# Closed growth law for precipitates depleting a doped layer

A dopant layer that holds more atoms than the solid can dissolve can lose its excess to precipitates. Under the premises below, the common radius $r$ of the precipitates follows from a single first-order equation, whose integral is elementary. With $u=r/r_f$, where $r_f$ is the final radius, the law to be derived is

$$
\frac{D S_0 t}{C_p r_f^2}=\frac16\ln\frac{1+u+u^2}{(1-u)^2}-\frac1{\sqrt3}\left[\arctan\frac{2u+1}{\sqrt3}-\frac{\pi}{6}\right].
$$

The dissolved dopant density, and with it the density of active donors, then follows from $u$.

## Premises and conventions

All densities count dopant atoms per volume.

- $C_0$ is the initial dissolved density, uniform over the layer. No dopant enters or leaves through the faces of the layer.
- $C_{eq}$ is the dissolved density in equilibrium with a precipitate. It is taken as independent of the precipitate radius, so capillarity is left out.
- $S_0=C_0-C_{eq}>0$ is the initial excess density. $S(t)$ is the mean excess density in the matrix at time $t$, so $S(0)=S_0$.
- $C_p$ is the dopant density inside a precipitate.
- $N$ is the number of precipitates per volume. It is constant, and all precipitates are spheres of the same radius $r(t)$ with $r(0)=0$.
- $D$ is the dopant diffusivity in the matrix, constant in space and time.
- Attachment at the interface is fast, so the dissolved density at the surface of a sphere is $C_{eq}$.
- A growing sphere replaces an equal volume of matrix, so the matrix does not flow.
- The solution is dilute: $C_0\ll C_p$. The spheres are far apart compared with their radius. The derivation keeps the leading order in both small ratios, and a later section works out the first correction for finite spacing.
- Each dissolved dopant atom supplies one active donor, and precipitated atoms supply none.

## Step 1: the diffusion field around one sphere

Let $\rho$ be the distance from the centre of a sphere and $c(\rho)$ the dissolved density. The field near the sphere adjusts in a time of order $r^2/D$. If this is short compared with the time over which $r$ changes, $c$ obeys the steady diffusion equation

$$
\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=0 .
$$

Its general solution is $c=A+B/\rho$. The condition $c(r)=C_{eq}$ and the far value $C_{eq}+S$ fix both constants:

$$
c(\rho)=C_{eq}+S\left(1-\frac{r}{\rho}\right),\qquad \left.\frac{dc}{d\rho}\right|_{\rho=r}=\frac{S}{r}.
$$

Setting the far value equal to the mean density of the matrix uses the premise of wide spacing.

## Step 2: the growth rate

When the radius grows by $dr$, the new shell has volume $4\pi r^2dr$. It must hold $C_p$ atoms per volume, and the matrix it replaces already held $C_{eq}$. Diffusion supplies the difference:

$$
(C_p-C_{eq})\,4\pi r^2\frac{dr}{dt}=4\pi r^2 D\left.\frac{dc}{d\rho}\right|_{\rho=r}.
$$

Since $C_{eq}<C_0\ll C_p$, the bracket on the left becomes $C_p$ at leading order. With the gradient from Step 1,

$$
\frac{dr}{dt}=\frac{D S}{C_p r}. \tag{1}
$$

This rate also shows when the steady field of Step 1 is consistent. The time over which the radius changes is

$$
\frac{r}{dr/dt}=\frac{C_p r^2}{D S}.
$$

The ratio of the adjustment time $r^2/D$ to this growth time is $S/C_p$. It does not exceed $S_0/C_p$, which is small because the solution is dilute.

## Step 3: conservation of dopant

Let $\phi=\tfrac{4\pi}{3}Nr^3$ be the volume fraction of precipitates. The total dopant content per volume stays at its initial value:

$$
(1-\phi)(C_{eq}+S)+\phi C_p=C_{eq}+S_0 .
$$

Rearranged, this reads

$$
(1-\phi)S+\phi(C_p-C_{eq})=S_0 .
$$

Both terms on the left are non-negative during growth, so $\phi\le S_0/(C_p-C_{eq})$, which is small. At leading order, therefore,

$$
S=S_0-\frac{4\pi}{3}N C_p r^3. \tag{2}
$$

Growth stops when $S=0$. This defines the final radius:

$$
r_f=\left(\frac{3S_0}{4\pi N C_p}\right)^{1/3}. \tag{3}
$$

Dividing (2) by $S_0$ and using (3) gives

$$
\frac{S}{S_0}=1-u^3,\qquad u=\frac{r}{r_f}. \tag{4}
$$

The fraction of the excess that has precipitated is therefore $f=u^3$.

## Step 4: one equation without parameters

Insert (4) into (1) and write $r=r_fu$:

$$
r_f\frac{du}{dt}=\frac{D S_0(1-u^3)}{C_p r_f u}.
$$

Define the characteristic time and the scaled time by

$$
t_*=\frac{C_p r_f^2}{D S_0},\qquad \tau=\frac{t}{t_*}.
$$

Then

$$
u\frac{du}{d\tau}=1-u^3. \tag{5}
$$

The start at $u=0$ needs a check, because $du/d\tau$ diverges there. In terms of $q=u^2$, equation (5) becomes

$$
\frac{dq}{d\tau}=2\left(1-q^{3/2}\right),\qquad q(0)=0 .
$$

The right side has a bounded derivative with respect to $q$ on $0\le q\le1$. The solution that starts at zero is thus unique, and it leaves zero with slope 2. Separation of variables in (5) gives

$$
\tau=\int_0^u\frac{v\,dv}{1-v^3}. \tag{6}
$$

## Step 5: the integral

The denominator factors as $1-v^3=(1-v)(1+v+v^2)$. Seek constants $a,b,d$ with

$$
\frac{v}{1-v^3}=\frac{a}{1-v}+\frac{bv+d}{1+v+v^2}.
$$

Multiplication by the denominator gives

$$
v=a(1+v+v^2)+(bv+d)(1-v).
$$

Comparing powers of $v$ yields three conditions:

- constant term: $a+d=0$
- linear term: $a+b-d=1$
- quadratic term: $a-b=0$

Hence $a=b=\tfrac13$ and $d=-\tfrac13$, so

$$
\frac{v}{1-v^3}=\frac13\,\frac1{1-v}+\frac13\,\frac{v-1}{1+v+v^2}.
$$

The first term integrates from 0 to $u$ to $-\tfrac13\ln(1-u)$. In the second, split the numerator as $v-1=\tfrac12(2v+1)-\tfrac32$. The part with $2v+1$, the derivative of the denominator, gives

$$
\frac16\int_0^u\frac{2v+1}{1+v+v^2}\,dv=\frac16\ln(1+u+u^2).
$$

For the remaining part, complete the square, $1+v+v^2=(v+\tfrac12)^2+\tfrac34$:

$$
-\frac12\int_0^u\frac{dv}{(v+\frac12)^2+\frac34}
=-\frac1{\sqrt3}\left[\arctan\frac{2u+1}{\sqrt3}-\arctan\frac1{\sqrt3}\right].
$$

Because $\arctan(1/\sqrt3)=\pi/6$, the sum of the three parts is

$$
\boxed{\;\frac{D S_0 t}{C_p r_f^2}=F(u)=\frac16\ln\frac{1+u+u^2}{(1-u)^2}-\frac1{\sqrt3}\left[\arctan\frac{2u+1}{\sqrt3}-\frac{\pi}{6}\right]\;} \tag{7}
$$

This is the closed growth law. The integrand in (6) is positive for $0<v<1$, so $F$ rises steadily from $F(0)=0$. It grows without bound as $u\to1$. Each time $t\ge0$ therefore belongs to one value of $u$ below 1, and the final radius is approached but not reached in finite time.

The density of active donors follows from (4):

$$
n(t)=C_{eq}+S_0(1-u^3). \tag{8}
$$

## Step 6: early and late behaviour

**Early.** Expand the integrand of (6) for small $v$ as $v+v^4+\dots$ and integrate:

$$
\tau=\frac{u^2}{2}+\frac{u^5}{5}+\dots
$$

At leading order,

$$
r^2\simeq\frac{2DS_0t}{C_p},\qquad f\simeq(2\tau)^{3/2}.
$$

The early radius does not depend on $N$, because the spheres have not yet lowered the mean excess at this order. The precipitated fraction does depend on $N$, through $r_f$.

**Late.** As $u\to1$, the argument $(2u+1)/\sqrt3$ tends to $\sqrt3$, whose arctangent is $\pi/3$. Thus

$$
\tau\to-\frac13\ln(1-u)+\frac16\ln3-\frac{\pi}{6\sqrt3}.
$$

Solve for $1-u$ and use $1-u^3\to3(1-u)$:

$$
\frac{S}{S_0}\to 3\sqrt3\,e^{-\pi/(2\sqrt3)}\,e^{-3\tau}. \tag{9}
$$

The prefactor is 2.10. The decay is exponential in time with the rate

$$
\frac3{t_*}=\frac{3DS_0}{C_pr_f^2}=4\pi N D r_f ,
$$

where the last form uses (3). It is the rate at which $N$ spheres per volume, each of fixed radius $r_f$, collect dissolved atoms.

## Step 7: dependence on precipitate density

Assign to each sphere a cell of radius $R$ with volume $1/N$, so that $\tfrac{4\pi}{3}NR^3=1$. Equation (3) then gives

$$
x=\frac{r_f}{R}=\left(\frac{S_0}{C_p}\right)^{1/3},\qquad t_*=\frac{R^2}{xD}. \tag{10}
$$

Since $R\propto N^{-1/3}$, the characteristic time scales as $N^{-2/3}$ at fixed $S_0$, $C_p$ and $D$. Eight times as many precipitates shorten every stage of the process by a factor of four and halve the final radius.

Equation (10) also shows that the diffusion time across a cell, $R^2/D$, equals $x\,t_*$. The parameter that controls the effect of finite spacing is thus the cube root of $S_0/C_p$, which is larger than $S_0/C_p$ itself.

## Step 8: first correction for finite spacing

A cell model supplies the first correction in $x$. Its premises are a sphere of radius $r$ at the centre of a cell of radius $R$, no flux through the outer boundary, and a dissolved density that falls at the same rate $k$ throughout the matrix. The field obeys

$$
\frac{D}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=-k,\qquad c(r)=C_{eq},\qquad c'(R)=0 .
$$

One integration with the outer condition gives

$$
\rho^2\frac{dc}{d\rho}=\frac{k}{3D}(R^3-\rho^3).
$$

A second one, with $w=\rho/R$ and $y=r/R$, gives

$$
c-C_{eq}=\frac{kR^2}{3D}\left[\frac1y-\frac1w-\frac{w^2-y^2}{2}\right].
$$

The mean over the matrix, from $w=y$ to $w=1$ with weight $3w^2/(1-y^3)$, is $S=\dfrac{kR^2}{3D}\,g(y)$ with

$$
g(y)=\frac1y+\frac{y^2}{2}-\frac{1}{1-y^3}\left[\frac{3(1-y^2)}{2}+\frac{3(1-y^5)}{10}\right].
$$

The interface balance is $C_p\,dr/dt=D\,c'(r)=kR(1-y^3)/(3y^2)$. Eliminating $k$ in favour of $S$ gives

$$
\frac{dr}{dt}=\frac{DS}{C_pr}\,\frac{1-y^3}{y\,g(y)},\qquad
\frac{y\,g(y)}{1-y^3}=1-\frac95y+O(y^3).
$$

For $y\to0$ this returns equation (1). At finite $y$ the growth is faster than (1). With $y=xu$, the separated equation becomes

$$
d\tau=\frac{u}{1-u^3}\left(1-\frac95xu\right)du .
$$

The added term integrates directly, since $\int_0^u v^2dv/(1-v^3)=-\tfrac13\ln(1-u^3)$. The result is

$$
\tau=F(u)+\frac{3x}{5}\ln(1-u^3). \tag{11}
$$

The logarithm is negative, so the time to reach a given $u$ is shorter than (7) states. In the limit $x\to0$ at fixed $u$, (11) reduces to (7).

## Numerical illustration: phosphide particles in a silicon emitter

Consider a model emitter of phosphorus-doped silicon at 850 °C with an initial dissolved density $C_0$ of 3.5 × 10²⁰ cm$^{-3}$. The other parameters are assumed values of the model:

- equilibrium density $C_{eq}$: 3 × 10²⁰ cm$^{-3}$
- phosphorus density in the particles $C_p$: 2.5 × 10²² cm$^{-3}$
- particle density $N$: 10¹⁶ cm$^{-3}$
- phosphorus diffusivity $D$: 5 × 10⁻¹⁵ cm$^2$/s

The results below are those of this model. The initial excess is $S_0=C_0-C_{eq}$, or 5.00 × 10¹⁹ cm$^{-3}$, and the dilution ratio $C_0/C_p$ is 0.0140. Equation (3) gives a final radius of 3.63 nm. The cell radius is 28.8 nm, so $x$ is 0.126. The characteristic time $t_*$ is 3.66 h.

The table gives the time at which a fraction $f=u^3$ of the excess has precipitated, first from the closed law (7), then with the spacing term of (11).

| $f$ | $u$ | $F(u)$ | $t$ from (7), h | $t$ from (11), h |
|---|---|---|---|---|
| 0.1 | 0.464 | 0.112 | 0.411 | 0.382 |
| 0.5 | 0.794 | 0.410 | 1.50 | 1.31 |
| 0.9 | 0.965 | 1.00 | 3.67 | 3.03 |
| 0.99 | 0.997 | 1.78 | 6.51 | 5.24 |

Now take an anneal of 3600 s. The scaled time is $\tau=t/t_*$, or 0.274. Solving (7) numerically gives $u$ as 0.686, hence a particle radius of 2.49 nm. The precipitated fraction of the excess is 0.323, and by (8) the active donor density is 3.339 × 10²⁰ cm$^{-3}$.

With the spacing term, the same anneal gives $u$ as 0.718, a precipitated fraction of 0.371 and an active donor density of 3.315 × 10²⁰ cm$^{-3}$. Under either equation the active density tends to $C_{eq}$ at long times, and the difference between them lies in the time needed to approach it.

How much sooner does the active donor density approach $C_{eq}$ when the spacing term is included? The plot shows $n$ against anneal time from (7) and from (11), with $C_0$, $C_{eq}$, $C_p$, $N$ and $D$ fixed at the values of the model emitter. Both curves start nearly flat, steepen and then level off towards $C_{eq}$, but the one from (11) runs ahead and comes down to 3.05 × 10²⁰ cm$^{-3}$ after 3.03 h instead of 3.67 h.

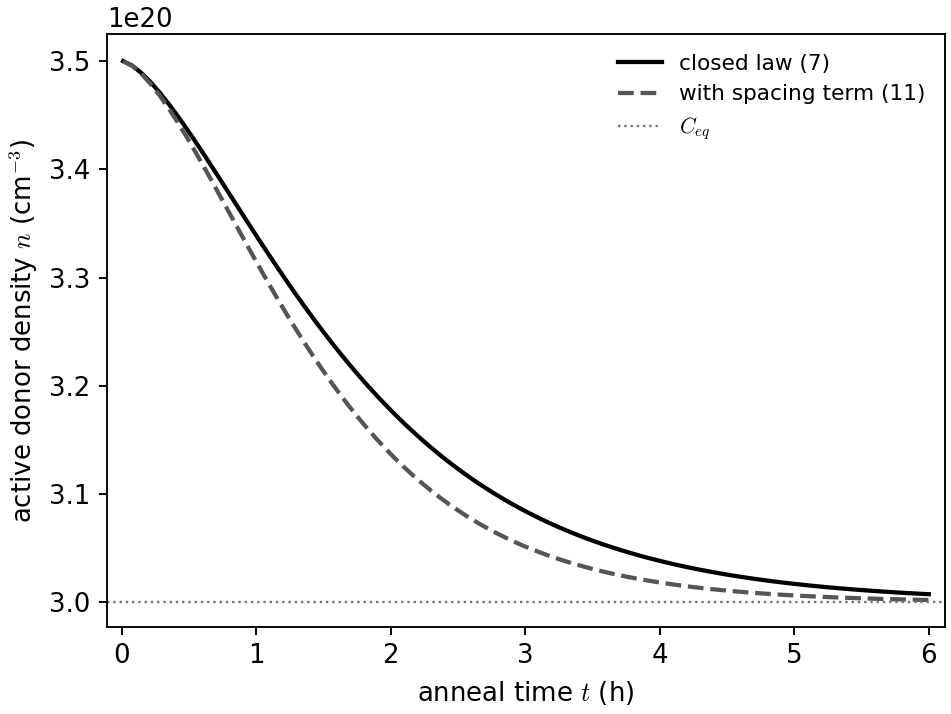

